# Jellium Hamiltonian of a two-dimensional electron gas in a Si MOSFET

## Model and statement

I model the inversion layer as $N$ electrons in the plane $z=0$, with silicon of dielectric constant $\epsilon_s$ filling $z>0$ and oxide of dielectric constant $\epsilon_{ox}$ filling $z<0$. The sheet has zero thickness and the dispersion is $E_k=\hbar^2k^2/2m$. A label $\lambda$ runs over $g$ states of spin and valley; I take the interaction to conserve it and to be independent of it. I use Gaussian units with $e>0$. Energies in SI follow from $e^2\to e^2/4\pi\epsilon_0$.

The cell is a periodic square of side $L$ and area $A=L^2$. Its lattice vectors are $\mathbf R=L\mathbf l$ and its wave vectors are $2\pi\mathbf l/L$, where $\mathbf l$ is a pair of integers. The fermion operator $a^\dagger_{\mathbf k\lambda}$ fills the orbital $A^{-1/2}e^{i\mathbf k\cdot\mathbf r}$ with label $\lambda$. The background is a rigid uniform sheet of charge density $+en$, with $n=N/A$, and it lies in the electron plane unless I displace it. I work in the sector where the number operator $\hat N$ equals $N$.

With the abbreviation

$$P_{\mathbf q}=\sum_{\mathbf k\lambda}\sum_{\mathbf k'\lambda'}a^\dagger_{\mathbf k+\mathbf q,\lambda}\,a^\dagger_{\mathbf k'-\mathbf q,\lambda'}\,a_{\mathbf k'\lambda'}\,a_{\mathbf k\lambda},\tag{1}$$

the Hamiltonian I want to derive is

$$H=\sum_{\mathbf k\lambda}E_k\,a^\dagger_{\mathbf k\lambda}a_{\mathbf k\lambda}+\frac1A\sum_{\mathbf q\ne0}\frac{v_q}{2}\,P_{\mathbf q},\qquad v_q=\frac{2\pi e^2}{\epsilon q},\tag{2}$$

with $\epsilon=(\epsilon_s+\epsilon_{ox})/2$. The kinetic energy is a one-body operator diagonal in plane waves, which gives the first term; I call it $T$. Since $v_q$ diverges at $q=0$, each derivation has to show that this term and the background together leave no energy per electron as $A\to\infty$ at fixed $n$.

## First route: Yukawa screening and plane-wave matrix elements

### The regulated potential

I let all charges, background included, interact through a Yukawa potential with $\mu>0$, summed over periodic images:

$$u(\mathbf r)=\frac{e^2}{\epsilon}\sum_{\mathbf R}\frac{e^{-\mu|\mathbf r+\mathbf R|}}{|\mathbf r+\mathbf R|}=\frac1A\sum_{\mathbf q}v_q(\mu)\,e^{i\mathbf q\cdot\mathbf r}.$$

The sum over $\mathbf R$ unfolds the Fourier integral over the cell into one over the plane. The area element cancels the factor $1/r$, and doing the radial integral first I get

$$v_q(\mu)=\frac{e^2}{\epsilon}\int_0^{2\pi}\frac{d\theta}{\mu+iq\cos\theta}=\frac{2\pi e^2}{\epsilon\sqrt{q^2+\mu^2}}.\tag{3}$$

The integral of $u$ over the cell is therefore finite, $v_0(\mu)=2\pi e^2/\epsilon\mu$. The screened Hamiltonian is

$$H_\mu=T+E_b+E_{eb}+\frac12\sum_{i\ne j}u(\mathbf r_i-\mathbf r_j),$$

where the restriction $i\neq j$ leaves out the interaction of an electron with itself and with its own images.

### The background terms

The energy of the background with itself is

$$E_b=\frac{n^2}{2}\int d^2r\int d^2r'\,u(\mathbf r-\mathbf r')=\frac{N^2}{A}\,\frac{v_0(\mu)}{2}.$$

Because $u$ is periodic, its integral over the cell does not depend on where an electron sits. The electron–background energy is thus a constant too:

$$E_{eb}=-n\sum_{i=1}^N\int d^2r\,u(\mathbf r-\mathbf r_i)=-\frac{N^2}{A}\,v_0(\mu).$$

### The electron–electron term

With $\alpha=(\mathbf k,\lambda)$, a two-body operator has the second-quantised form $\frac12\sum\langle\alpha_1\alpha_2|u|\alpha_3\alpha_4\rangle\,a_{\alpha_1}^\dagger a_{\alpha_2}^\dagger a_{\alpha_4}a_{\alpha_3}$, where one particle goes from state $\alpha_3$ to state $\alpha_1$ and the other from $\alpha_4$ to $\alpha_2$. I insert the Fourier series of $u$. The integral over the first coordinate forces $\mathbf k_1=\mathbf k_3+\mathbf q$, and that over the second forces $\mathbf k_2=\mathbf k_4-\mathbf q$, so

$$\langle\alpha_1\alpha_2|u|\alpha_3\alpha_4\rangle=\frac{v_{|\mathbf k_1-\mathbf k_3|}(\mu)}{A}\,\delta_{\mathbf k_1+\mathbf k_2,\mathbf k_3+\mathbf k_4}\,\delta_{\lambda_1\lambda_3}\delta_{\lambda_2\lambda_4}.$$

Renaming $\mathbf k_3=\mathbf k$ and $\mathbf k_4=\mathbf k'$ turns the interaction into $\frac1A\sum_{\mathbf q}\frac{v_q(\mu)}{2}P_{\mathbf q}$, with $\mathbf q=0$ still included.

For that term I use $\hat Na_\alpha=a_\alpha(\hat N-1)$:

$$P_0=\sum_{\alpha\beta}a_\alpha^\dagger a_\beta^\dagger a_\beta a_\alpha=\sum_\alpha a_\alpha^\dagger\hat Na_\alpha=\hat N(\hat N-1).$$

### The cancellation

The three constants add up to

$$C=\frac1A\,\frac{v_0(\mu)}{2}\left[N^2-2N^2+N(N-1)\right]=-\frac NA\,\frac{v_0(\mu)}{2}=-\frac{\pi e^2N}{\epsilon A\mu}.\tag{4}$$

The terms in $N^2$ cancel. The remainder arises because each electron meets $N-1$ other electrons, while the background carries $N$ charges. I now have

$$H_\mu=T+W(\mu)+C,\qquad W(\mu)=\frac1A\sum_{\mathbf q\ne0}\frac{v_q(\mu)}{2}P_{\mathbf q}.$$

The dimension entered this algebra through the cell size and the Fourier transform. In a three-dimensional volume $V$ with $\epsilon=1$ the transform is $4\pi e^2/(q^2+\mu^2)$, and the same steps give $C=-2\pi e^2N/V\mu^2$ and the unscreened coupling $4\pi e^2/q^2$.

### The two limits

At fixed $n$ and $\mu$, the constant (4) does not grow with the area. Its share per electron,

$$\frac CN=-\frac{\pi e^2}{\epsilon A\mu},$$

vanishes when I take $A\to\infty$ first and $\mu\to0$ afterwards. In the reverse order it diverges. A joint limit removes it provided $\mu A\to\infty$.

I still have to remove $\mu$ from $W$. Define $s_{\mathbf q}=\langle P_{\mathbf q}\rangle/N$, and consider states with $|s_{\mathbf q}|\le M$ for all $\mathbf q\neq0$, with $M$ independent of $A$. Since $v_q\ge v_q(\mu)$, passing from the sum to an integral as $A\to\infty$ gives

$$\frac{|\langle W(0)-W(\mu)\rangle|}{N}\le\frac{Me^2}{2\epsilon}\int_0^\infty dq\left(1-\frac{q}{\sqrt{q^2+\mu^2}}\right)=\frac{Me^2\mu}{2\epsilon}.\tag{5}$$

This bound vanishes with $\mu$. For these states the energy per electron of $H_\mu$ tends to that of $T+W(0)$, which is (2).

## Second route: field energy and density operators

Here I use no screening and assume no pair potential. I solve Poisson's equation for fixed electron positions, compute the energy stored in the field, and express it through density operators.

### Charges and field

To keep the energy finite I spread each electron over a Gaussian of width $w$ in the plane, with form factor $f_q=e^{-q^2w^2/2}$. The electron charge per unit area is $\sum_{\mathbf q}\sigma_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, where

$$\sigma_{\mathbf q}=-\frac eA\,f_q\,\rho_{\mathbf q},\qquad\rho_{\mathbf q}=\sum_{j=1}^Ne^{-i\mathbf q\cdot\mathbf r_j}.$$

I place the background at $z=-d$, where it represents a rigid gate charge; jellium is the case $d=0$. Being uniform, it has no components with $\mathbf q\ne0$.

The potential $\phi=\sum_{\mathbf q}\phi_{\mathbf q}(z)e^{i\mathbf q\cdot\mathbf r}$ obeys $\nabla\cdot[\epsilon(z)\nabla\phi]=-4\pi\varrho$, with $\varrho$ the total charge density and $\epsilon(z)$ the local dielectric constant. I require the field to vanish as $|z|\to\infty$. By orthogonality of the plane waves, the field energy is a sum over modes:

$$U=\sum_{\mathbf q}U_{\mathbf q},\qquad U_{\mathbf q}=\frac A{8\pi}\int dz\,\epsilon(z)\left(q^2|\phi_{\mathbf q}|^2+|\phi_{\mathbf q}'|^2\right).$$

### The uniform mode

For $\mathbf q=0$, Gauss's law makes the displacement field constant between sheets, with a jump of $4\pi$ times the charge density at each sheet. It can vanish on both outer sides because the two sheets carry opposite charges. Between them its magnitude is $4\pi en$, so

$$U_0=Ad\,\frac{(4\pi en)^2}{8\pi\epsilon_{ox}}=\frac{2\pi e^2N^2d}{\epsilon_{ox}A}.\tag{6}$$

At $d=0$ this mode has no source and $U_0=0$ for every cell size. For $d>0$ it is the charging energy of the gate capacitor. It contains no electron coordinate, so at fixed $N$ it shifts all levels equally.

### The modes with nonzero wave vector

Off the electron plane $\phi_{\mathbf q}''=q^2\phi_{\mathbf q}$, and the continuous decaying solution is $\phi_{\mathbf q}(z)=\phi_{\mathbf q}(0)e^{-q|z|}$. The jump condition at the plane is

$$\epsilon_s\phi_{\mathbf q}'(0^+)-\epsilon_{ox}\phi_{\mathbf q}'(0^-)=-4\pi\sigma_{\mathbf q},$$

which gives $\phi_{\mathbf q}(0)=2\pi\sigma_{\mathbf q}/\epsilon q$ with $\epsilon=(\epsilon_s+\epsilon_{ox})/2$. Integrating over both half-spaces,

$$U_{\mathbf q}=\frac A{8\pi}(\epsilon_s+\epsilon_{ox})\,q\,|\phi_{\mathbf q}(0)|^2=\frac{\pi A|\sigma_{\mathbf q}|^2}{\epsilon q}=\frac{v_qf_q^2}{2}\,\frac{\rho_{-\mathbf q}\rho_{\mathbf q}}{A}.\tag{7}$$

Both the coupling $v_q$ and the mean dielectric constant have come out of the boundary-value problem.

### Quantisation

The energy $U$ is a function of the positions and acts on the wave function by multiplication. Each $\rho_{\mathbf q}$ is a one-body operator that lowers a wave vector by $\mathbf q$, so

$$\rho_{\mathbf q}=\sum_{\mathbf k\lambda}a^\dagger_{\mathbf k-\mathbf q,\lambda}a_{\mathbf k\lambda}.$$

In the product $\rho_{-\mathbf q}\rho_{\mathbf q}$ I reorder the two middle operators with

$$a_{\mathbf k\lambda}a^\dagger_{\mathbf k'-\mathbf q,\lambda'}=\delta_{\mathbf k,\mathbf k'-\mathbf q}\delta_{\lambda\lambda'}-a^\dagger_{\mathbf k'-\mathbf q,\lambda'}a_{\mathbf k\lambda}.$$

The Kronecker term sums to $\hat N$. In the other term, exchanging the two annihilators removes the minus sign and produces the order in (1). Hence

$$\rho_{-\mathbf q}\rho_{\mathbf q}=\hat N+P_{\mathbf q},$$

and the field energy becomes

$$U=U_0+\frac1A\sum_{\mathbf q\ne0}\frac{v_qf_q^2}{2}P_{\mathbf q}+NS_L,\qquad S_L=\frac1A\sum_{\mathbf q\ne0}\frac{v_qf_q^2}{2}.$$

Between two plane-wave determinants, finitely many $P_{\mathbf q}$ have a nonzero matrix element. I can therefore set $w=0$ in the middle term, which becomes the interaction in (2).

### The self-energy

An isolated electron on the infinite plane has the field energy

$$S_\infty=\frac12\int\frac{d^2q}{(2\pi)^2}\,v_qf_q^2=\frac{\sqrt\pi\,e^2}{4\epsilon w}.$$

I count this as part of the electron's own energy and subtract $NS_\infty$. To find what remains, I insert $1/q=(2/\sqrt\pi)\int_0^\infty e^{-q^2t^2}dt$ into both $S_L$ and $S_\infty$:

$$S_L-S_\infty=\frac{2\sqrt\pi\,e^2}{\epsilon A}\int_0^\infty dt\,F\!\left(\sqrt{w^2+t^2}\right),$$

$$F(b)=\sum_{\mathbf q\ne0}e^{-q^2b^2}-\frac A{4\pi b^2}=-1+\frac A{4\pi b^2}\sum_{\mathbf R\ne0}e^{-R^2/4b^2}.\tag{8}$$

The second form follows by Poisson summation. It shows that $F$ is bounded at small $b$, and the first form shows that $F$ falls as $1/b^2$ at large $b$. Dominated convergence then lets me put $w=0$.

I split the integral at $t=L/2\sqrt\pi$, using the second form below that point and the first above it. The two parts turn out equal, and their sum is

$$S_L-S_\infty\to c_M\frac{e^2}{\epsilon L},\qquad c_M=-2+\sum_{\mathbf l\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf l|)}{|\mathbf l|}.$$

The sum gives $c_M$ = −1.9501. For point electrons I thus obtain

$$T+U-NS_\infty\to H+U_0+Nc_M\frac{e^2}{\epsilon L}.\tag{9}$$

With $d=0$ the extra energy per electron falls as $1/L$, and (2) follows a second time.

## Scaling with density

I define the spacing $r_0$ by $\pi r_0^2=1/n$, and

$$a^*=\frac{\epsilon\hbar^2}{me^2},\qquad\mathrm{Ry}^*=\frac{e^2}{2\epsilon a^*}=\frac{\hbar^2}{2ma^{*2}},\qquad r_s=\frac{r_0}{a^*}.$$

With $\bar k=kr_0$, $\bar q=qr_0$ and $A=\pi Nr_0^2$, equation (2) reads

$$\frac H{\mathrm{Ry}^*}=\frac1{r_s^2}\sum_{\mathbf k\lambda}\bar k^2\,a^\dagger_{\mathbf k\lambda}a_{\mathbf k\lambda}+\frac1{r_s}\,\frac2N\sum_{\mathbf q\ne0}\frac{P_{\mathbf q}}{\bar q}.\tag{10}$$

At fixed $N$ the scaled wave vectors do not depend on the density. The kinetic part therefore scales as $1/r_s^2$ and the interaction as $1/r_s$.

I evaluate both in the Fermi sea with all $g$ labels equally filled and $A\to\infty$. Then $k_F^2=4\pi n/g$, so $k_Fr_0=2/\sqrt g$, and the mean kinetic energy is $\hbar^2k_F^2/4m$. For $\mathbf q\ne0$ a nonzero expectation value in (1) requires $\mathbf k'=\mathbf k+\mathbf q$ and $\lambda'=\lambda$, and it carries the exchange sign. Thus $-s_{\mathbf q}$ is the fractional overlap of two Fermi discs whose centres are $q$ apart:

$$s_{\mathbf q}=-\frac2\pi\left(\arccos x-x\sqrt{1-x^2}\right),\qquad x=\frac q{2k_F}\le1,$$

and $s_{\mathbf q}=0$ for $x>1$. This state meets the premise of (5) with $M=1$. Its interaction energy per electron is $(e^2/2\epsilon)\int_0^\infty s_{\mathbf q}\,dq=-4e^2k_F/3\pi\epsilon$, so

$$\frac{\langle H\rangle}{N}=\left(\frac2{g\,r_s^2}-\frac{16}{3\pi\sqrt g\,r_s}\right)\mathrm{Ry}^*.\tag{11}$$

## Numbers for a model inversion layer

For silicon I use the compiled static dielectric constant $\epsilon_s$ = 11.7 (Ioffe Institute). I assume $\epsilon_{ox}$ = 4, a mass of 0.2 free-electron masses and $g$ = 4, so the results belong to this model. They are $\epsilon$ = 7.85, $a^*$ = 2.08 nm and $\mathrm{Ry}^*$ = 44.2 meV.

At a density of 10¹² cm⁻² I find $r_s$ = 2.72. Equation (11) gives a kinetic energy of 2.99 meV and an exchange energy of −13.8 meV per electron. With the screening length $1/\mu$ set to 100 nm, the constants for two cell sizes are:

| Quantity | $L$ = 1000 nm | $L$ = 10000 nm |
|---|---|---|
| $N$ | 10000 | 1.00 × 10⁶ |
| $E_b/N$ (meV) | 576 | 576 |
| $C/N$, first route (meV) | −0.0576 | −5.76 × 10⁻⁴ |
| $c_Me^2/\epsilon L$, second route (meV) | −0.358 | −0.0358 |

The background energy per electron is independent of $L$, whereas the two remainders fall as $1/L^2$ and $1/L$. In the infinite system this screening changes the exchange energy per electron by 0.844 meV, within the bound of 0.917 meV from (5). Moving the background to an assumed distance of 5 nm adds, by (6), a constant 113 meV per electron.

## What each route assumes

**Both routes** use a sheet of zero thickness, a parabolic band, an interaction that conserves spin and valley, a periodic cell and a fixed electron number. Both take the background to be rigid and uniform, so that it does not respond to the electrons and leaves the modes with $\mathbf q\ne0$ unchanged.

**The first route** takes the pair potential, including the value of $\epsilon$, as an input. It uses the same $\mu$ in all three interactions, which is what allows $v_0(\mu)$ to be factored out in (4). Neutrality enters as a cancellation: with $N_b$ background charges the bracket in (4) becomes $(N-N_b)^2-N$, and a fixed mismatch of densities leaves an energy per electron that diverges as $1/\mu$. The route also needs a limit with $\mu A\to\infty$, and a bound on $s_{\mathbf q}$ for the states considered.

**The second route** assumes electrostatics with local, frequency-independent dielectric constants in two half-spaces. Neutrality enters as the condition for a field that vanishes at infinity. The route needs a short-distance regulator $w$ and the subtraction of $S_\infty$. It needs no bound on the state, because (9) differs from (2) by a multiple of the identity at each finite $L$.

**The two remainders** differ because the first route is screened and omits the interaction of an electron with its own images, while the second is unscreened and keeps it. In the first route the energy of these images per electron would be

$$I(\mu)=\frac{e^2}{2\epsilon}\sum_{\mathbf R\ne0}\frac{e^{-\mu R}}{R},$$

which vanishes as $L\to\infty$ at fixed $\mu$. Using

$$\frac{e^{-\mu R}}R=\frac1{\sqrt\pi}\int_0^\infty\frac{dt}{t^2}\,e^{-R^2/4t^2-\mu^2t^2},\qquad\frac1\mu=\frac2{\sqrt\pi}\int_0^\infty dt\,e^{-\mu^2t^2},$$

and the second form of (8), I find

$$\frac CN+I(\mu)=\frac{2\sqrt\pi\,e^2}{\epsilon A}\int_0^\infty dt\,e^{-\mu^2t^2}F(t).$$

As $\mu\to0$ at fixed $L$, the right side tends to $c_Me^2/\epsilon L$, the remainder of the second route. The restriction on the order of limits in the first route thus comes from omitting the self-images. With them restored, the constant per electron vanishes in either order, and both routes leave the Hamiltonian (2).

The plot below shows $C/N$ and $C/N+I(\mu)$ with their signs reversed and in units of $e^2/\epsilon L$, in which they depend only on $\mu L$. For $\mu L\gg1$, as in the table, the self-images are screened out and the two curves coincide. As $\mu L\to0$, $C/N$ alone diverges as $1/\mu$, while the curve that includes the images levels off at the value of the second route, $-c_M$ = 1.95.

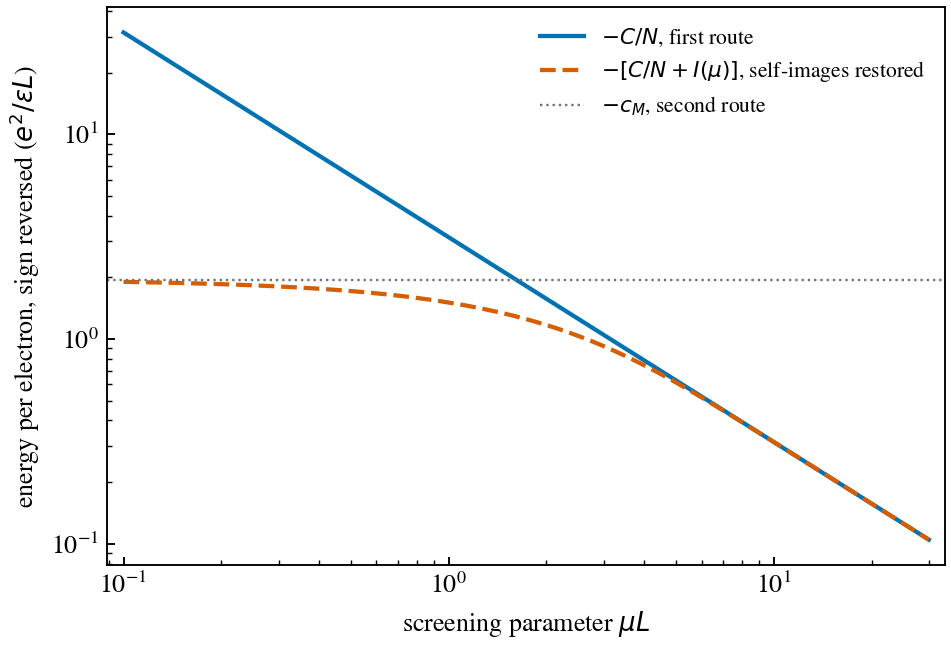

